# Elastic-energy limit on stress-enhanced oxide etching

## Statement

An isotropic, linearly elastic oxide film carries an equal biaxial in-plane stress $s$. Stress changes its etch rate $R$ through stored elastic energy alone, and the activated step fully releases the energy stored in one formula unit. Then

$$\boxed{\ \ln\frac{R}{R_0}=\frac{\Omega s^2(1-\nu)}{E\,k_BT}\ }$$

If the activated step releases a fraction $\varphi$ of that energy, with $0\le\varphi\le1$, the right-hand side is multiplied by $\varphi$. The boxed expression is therefore an upper limit. It is even in $s$, so tension and compression of equal size raise the rate equally.

For a model HfO$_2$ film under 2 GPa tension in HF at 298 K, with assumed values $E=$ 200 GPa, $\nu=$ 0.3 and $\Omega=$ 0.035 nm³, the limit is $R/R_0=$ 1.13.

**Conventions**

- $s>0$ is tension. The surface normal is $z$, and the pressure of the liquid is set to zero, so $\sigma_{zz}=0$.
- $E$ is Young's modulus, $\nu$ is Poisson's ratio, and $M=E/(1-\nu)$ is the biaxial modulus. Both elastic constants are isothermal.
- $\Omega$ is the volume of one formula unit. Volumes, areas and thicknesses refer to the unstrained solid, and $R$ is the unstrained thickness removed per unit time.
- $R_0$ is the rate at $s=0$ in the same bath at the same temperature $T$.

**Kinetic premises**

- One irreversible activated surface step controls the rate.
- Stress leaves the number of active sites, their coverage by reactants and the vibrational frequencies unchanged.

The six problems below prove the statement and apply it.

## Problem 1. Energy stored in the film

Show that the in-plane strain and the stored energy per volume are

$$\varepsilon=\frac{s}{M},\qquad u=\frac{s^2}{M}=\frac{(1-\nu)s^2}{E}.$$

**Solution.** Hooke's law for an isotropic solid reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}-\nu\sigma_{zz}}{E}.$$

With $\sigma_{xx}=\sigma_{yy}=s$ and $\sigma_{zz}=0$ this gives $\varepsilon_{xx}=\varepsilon_{yy}=(1-\nu)s/E=s/M$, which is the first claim.

For the energy, load the film isothermally and reversibly. Let the stress be $\lambda s$ and the strain $\lambda\varepsilon$, with $\lambda$ running from 0 to 1. The normal strain $\varepsilon_{zz}=-2\nu s/E$ contributes no work, because $\sigma_{zz}=0$. The two in-plane directions contribute equally:

$$u=\int_0^1 2\,(\lambda s)\,\varepsilon\,d\lambda=s\varepsilon=\frac{s^2}{M}.$$

Because the path is isothermal and reversible, $u$ is the Helmholtz free energy per volume relative to the unstrained solid at the same temperature.

The case $\nu=1/2$ checks the factor. An equal biaxial stress $s$ is the sum of a hydrostatic stress $s$ and a uniaxial stress $-s$ along $z$. At $\nu=1/2$ the solid is incompressible, so the hydrostatic part stores no energy. The uniaxial part stores $s^2/(2E)$, and the formula for $u$ gives the same value.

## Problem 2. Energy released when a layer is removed

A film of thickness $t$ and biaxial modulus $M$ adheres to a substrate of thickness $H$ and biaxial modulus $M_s$. A frictionless flat support prevents bending, and the edges are free. On a rigid substrate the film would have the strain $\varepsilon_m$. Show that removal of a thin uniform film layer releases the energy $s^2/M$ per removed volume, where $s$ is the actual film stress, for every ratio $Mt/(M_sH)$.

**Solution.** Let $e$ be the in-plane strain of the substrate. The film strain is then $\varepsilon_m+e$. By Problem 1 the energy per area is

$$W=Mt(\varepsilon_m+e)^2+M_sHe^2 .$$

Setting $\partial W/\partial e=0$ gives the force balance $Mt(\varepsilon_m+e)+M_sHe=0$. Hence

$$e=-\frac{Mt\,\varepsilon_m}{Mt+M_sH},\qquad 
\varepsilon=\varepsilon_m+e=\frac{M_sH\,\varepsilon_m}{Mt+M_sH}.$$

Inserting $e$ into $W$ gives the equilibrium energy

$$W_{\rm eq}=\varepsilon_m^2\,\frac{Mt\,M_sH}{Mt+M_sH}.$$

Its derivative with respect to film thickness is

$$\frac{dW_{\rm eq}}{dt}=M\left(\frac{M_sH\,\varepsilon_m}{Mt+M_sH}\right)^2=M\varepsilon^2=\frac{s^2}{M}.$$

Free edges and a frictionless support do no work, so the loss of $W_{\rm eq}$ is the whole energy released. A layer of thickness $dt$ releases $(s^2/M)\,dt$ per area. Divided evenly over the formula units in the layer, this is

$$w=\Omega u=\frac{\Omega s^2}{M}$$

per formula unit.

The relaxation of the substrate needs no separate correction. At equilibrium $\partial W/\partial e=0$, so a small change of $e$ leaves $W$ unchanged to first order.

In the limit $Mt/(M_sH)\to0$ the film strain tends to $\varepsilon_m$ and no longer depends on $t$. On such a thick substrate the stress, and with it $w$, stays constant while the film is etched.

## Problem 3. From released energy to etch rate

The activated state keeps the part $(1-\varphi)w$ of the stored energy and releases the part $\varphi w$. Show that

$$\ln\frac{R}{R_0}=\frac{\varphi\,\Omega s^2}{M k_BT},$$

and derive the limit for $0\le\varphi\le1$.

**Solution.** Transition-state theory writes the rate constant of the controlling step as

$$k=\kappa\,\frac{k_BT}{h}\,\frac{Z^\ddagger}{Z},$$

where $h$ is Planck's constant and $\kappa$ is a transmission coefficient that stress leaves unchanged. $Z$ is the partition function of the initial state. $Z^\ddagger$ is that of the activated state without its reaction coordinate. Both are measured from one common energy zero.

Under the kinetic premises, stress shifts every level of a state by the same amount. The initial state rises by $w$ and the activated state by $(1-\varphi)w$. A uniform shift multiplies a partition function by a Boltzmann factor:

$$Z=Z_0\,e^{-w/k_BT},\qquad Z^\ddagger=Z_0^\ddagger\,e^{-(1-\varphi)w/k_BT}.$$

The ratio of rate constants is therefore

$$\frac{k}{k_0}=\frac{e^{-(1-\varphi)w/k_BT}}{e^{-w/k_BT}}=e^{\varphi w/k_BT}.$$

Let $N$ be the number of active sites per unstrained area. Each event removes the volume $\Omega$, so $R=\Omega Nk$. Stress changes neither $\Omega$ in the unstrained reference nor $N$, and $R/R_0=k/k_0$. Inserting $w=\Omega s^2/M$ gives the claim.

The exponent grows with $\varphi$. For $0\le\varphi\le1$ it follows that

$$1\le\frac{R}{R_0}\le\exp\!\left[\frac{\Omega s^2(1-\nu)}{E\,k_BT}\right].$$

The upper end, $\varphi=1$, is the boxed result.

The limit counts the energy of one formula unit. If one activated step instead releases the energy stored in $m$ formula units, the same derivation applies with $w$ replaced by $mw$, and the exponent is multiplied by $m$.

## Problem 4. Separating the elastic term from a linear term

Now drop the premise that stress acts through stored energy alone. Let stress also lower the barrier by $sv$, where $v$ is a constant with the dimension of volume, and keep $\varphi=1$. Write $R_+$ and $R_-$ for the rates at $+s$ and $-s$. Show that

$$\frac12\ln\frac{R_+R_-}{R_0^2}=\frac{\Omega s^2}{Mk_BT},\qquad
\frac12\ln\frac{R_+}{R_-}=\frac{sv}{k_BT},$$

and that for $s\ne0$ the linear term exceeds the elastic term in magnitude if and only if $|v|>\Omega|\varepsilon|$.

**Solution.** The total lowering of the barrier is $sv+\Omega s^2/M$. With the prefactor unchanged,

$$\ln\frac{R_\pm}{R_0}=\frac{1}{k_BT}\left(\pm sv+\frac{\Omega s^2}{M}\right).$$

Half the sum of the two equations removes the linear term and leaves the first claim. Half their difference removes the quadratic term and leaves the second.

For the comparison, divide the magnitudes of the two terms and use $\varepsilon=s/M$:

$$\frac{|sv|}{\Omega s^2/M}=\frac{|v|}{\Omega|s|/M}=\frac{|v|}{\Omega|\varepsilon|}.$$

This ratio exceeds 1 precisely when $|v|>\Omega|\varepsilon|$.

The elastic term thus acts like a linear term whose volume is the fraction $\varepsilon$ of a formula unit. A pair of films with opposite stresses, together with an unstressed one, determines both terms without prior knowledge of $\Omega$, $M$ or $v$.

## Problem 5. Size of the limit for a silica model

A model silica film has the assumed values $E=$ 70 GPa, $\nu=$ 0.2 and $\Omega=$ 0.045 nm³. The temperature is 298 K.

(a) Show that the elastic-energy limit on $R/R_0$ stays below 1.02 for all stresses up to 300 MPa in magnitude.

(b) Find the stress at which the limit reaches $R/R_0=$ 1.1.

**Solution.** (a) The biaxial modulus is $M=$ 87.5 GPa. At 300 MPa the stored energy per formula unit is

$$\Omega u=\frac{\Omega s^2}{M},$$

which equals 0.289 meV, while $k_BT$ equals 25.7 meV. Their quotient is $\ln(R/R_0)=$ 0.0112, so the limit is an increase of 1.13 percent. The exponent is proportional to $s^2$ and hence grows with $|s|$. Every smaller stress magnitude gives a smaller increase, which proves the claim for this model.

(b) Solving the boxed result for the stress magnitude gives

$$|s|=\sqrt{\frac{M k_BT}{\Omega}\,\ln\frac{R}{R_0}} .$$

For $R/R_0=$ 1.1 this is 873 MPa. Below this stress, a rate ratio of 1.1 in the model film cannot come from the complete release of one formula unit's elastic energy alone.

## Problem 6. HfO$_2$ film at high tension in HF

A model HfO$_2$ film is under 2 GPa biaxial tension on a thick substrate and is etched in HF at 298 K. The assumed elastic constants and formula-unit volume are those in the statement. The kinetic premises are taken to hold for the film in this bath.

(a) Find the elastic-energy limit on $R/R_0$.

(b) The film is 10 nm thick, and its unstressed etch rate is an assumed 0.05 nm/s. Find the shortest clearing time that the limit allows.

(c) A made-up reading gives $R/R_0=$ 1.5 under the stated tension. Decide whether elastic energy can account for it, and name a measurement that separates two possible explanations.

**Solution.** (a) The limit is $R/R_0=$ 1.13, an increase of 12.6 percent. The steps are as follows.

1. The biaxial modulus is $M=E/(1-\nu)=$ 286 GPa.
2. The strain is $\varepsilon=s/M=$ 0.700 percent.
3. The energy density is $u=s\varepsilon=$ 14 MJ/m³.
4. The energy per formula unit is $\Omega u=$ 3.06 meV.
5. Division by $k_BT=$ 25.7 meV gives $\ln(R/R_0)=$ 0.119.

The same steps at other tensions give the limits below.

| $s$ (GPa) | $\varepsilon$ (percent) | $\Omega u$ (meV) | Limit on $R/R_0$ |
|---:|---:|---:|---:|
| 0.5 | 0.175 | 0.191 | 1.01 |
| 1 | 0.350 | 0.765 | 1.03 |
| 2 | 0.700 | 3.06 | 1.13 |
| 3 | 1.05 | 6.88 | 1.31 |

Doubling the stress doubles the strain and multiplies both $\Omega u$ and $\ln(R/R_0)$ by four.

(b) By Problem 2 the stress stays constant during thinning on a thick substrate, so $R$ is constant too. The clearing time is $t/R$. Without stress it is 200 s. At the elastic-energy limit it is

$$\frac{t}{R_0}\exp\!\left[-\frac{\Omega s^2(1-\nu)}{Ek_BT}\right],$$

which equals 178 s. The greatest saving under the premises is 22.5 s.

(c) The reading lies above the limit found in (a). Within the model, the release of one formula unit's elastic energy cannot account for it, and at least one premise must be given up. Two changes reproduce the reading.

*Linear term.* Problem 4 with $\varphi=1$ requires

$$v=\frac{k_BT\ln(R/R_0)-\Omega u}{s},$$

which equals 5.89 × 10⁻⁴ nm³, or 1.68 percent of $\Omega$. This percentage is larger than the strain in percent, so by Problem 4 the linear term exceeds the elastic one.

*Larger released volume.* Problem 3 requires the energy of

$$m=\frac{k_BT\ln(R/R_0)}{\Omega u}$$

formula units per activated step, which is $m=$ 3.40. Here $m$ is the released energy divided by $\Omega u$ and need not be a whole number.

A film under compression of the same magnitude separates the two. The larger released volume is even in stress and again gives $R_-/R_0=$ 1.5. For the linear term, the first equation of Problem 4 gives

$$\frac{R_-}{R_0}=\frac{R_0}{R_+}\exp\!\left(\frac{2\Omega u}{k_BT}\right),$$

which equals 0.846. Compression then slows the etch, whereas the larger released volume makes it faster.

The linear term and the larger released volume are compared with the elastic-energy limit in the plot of $R/R_0$ against $s$, for the model HfO$_2$ film at 298 K with $v$ and $m$ held at the values found above. Both explanations pass through the reading at 2 GPa, well above the limit. Under compression they separate, with the linear term falling below $R/R_0=1$ and the larger released volume rising as it does under tension.

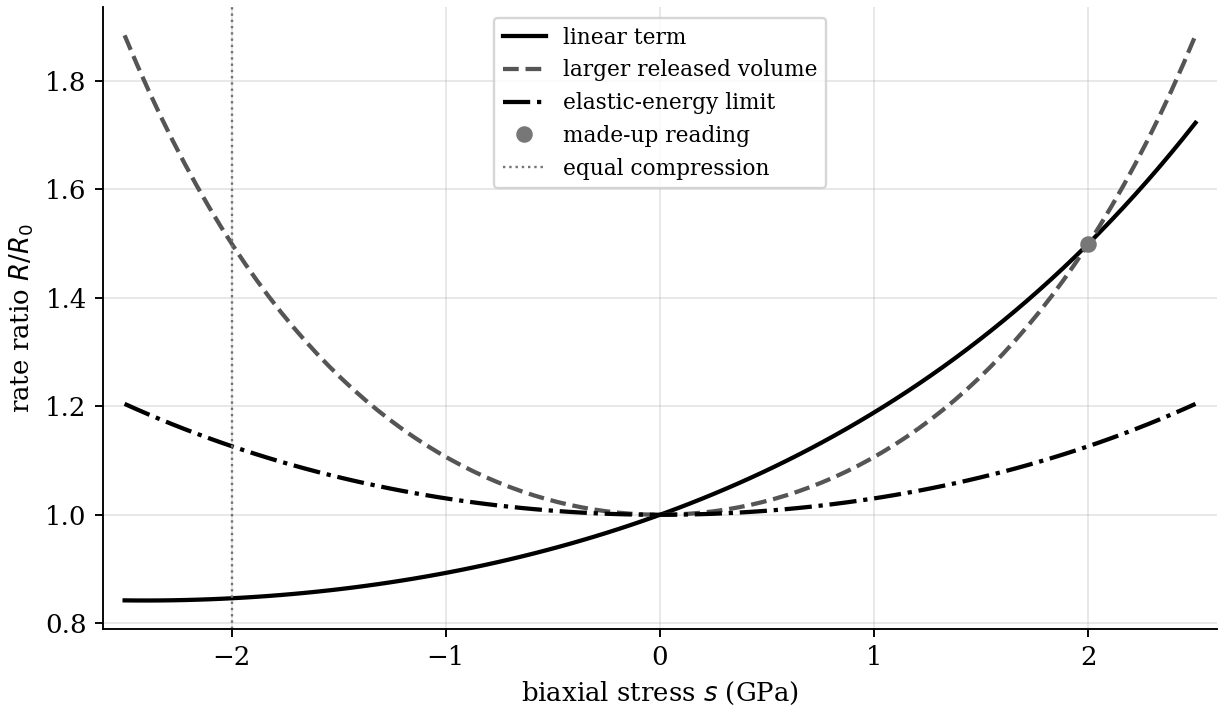

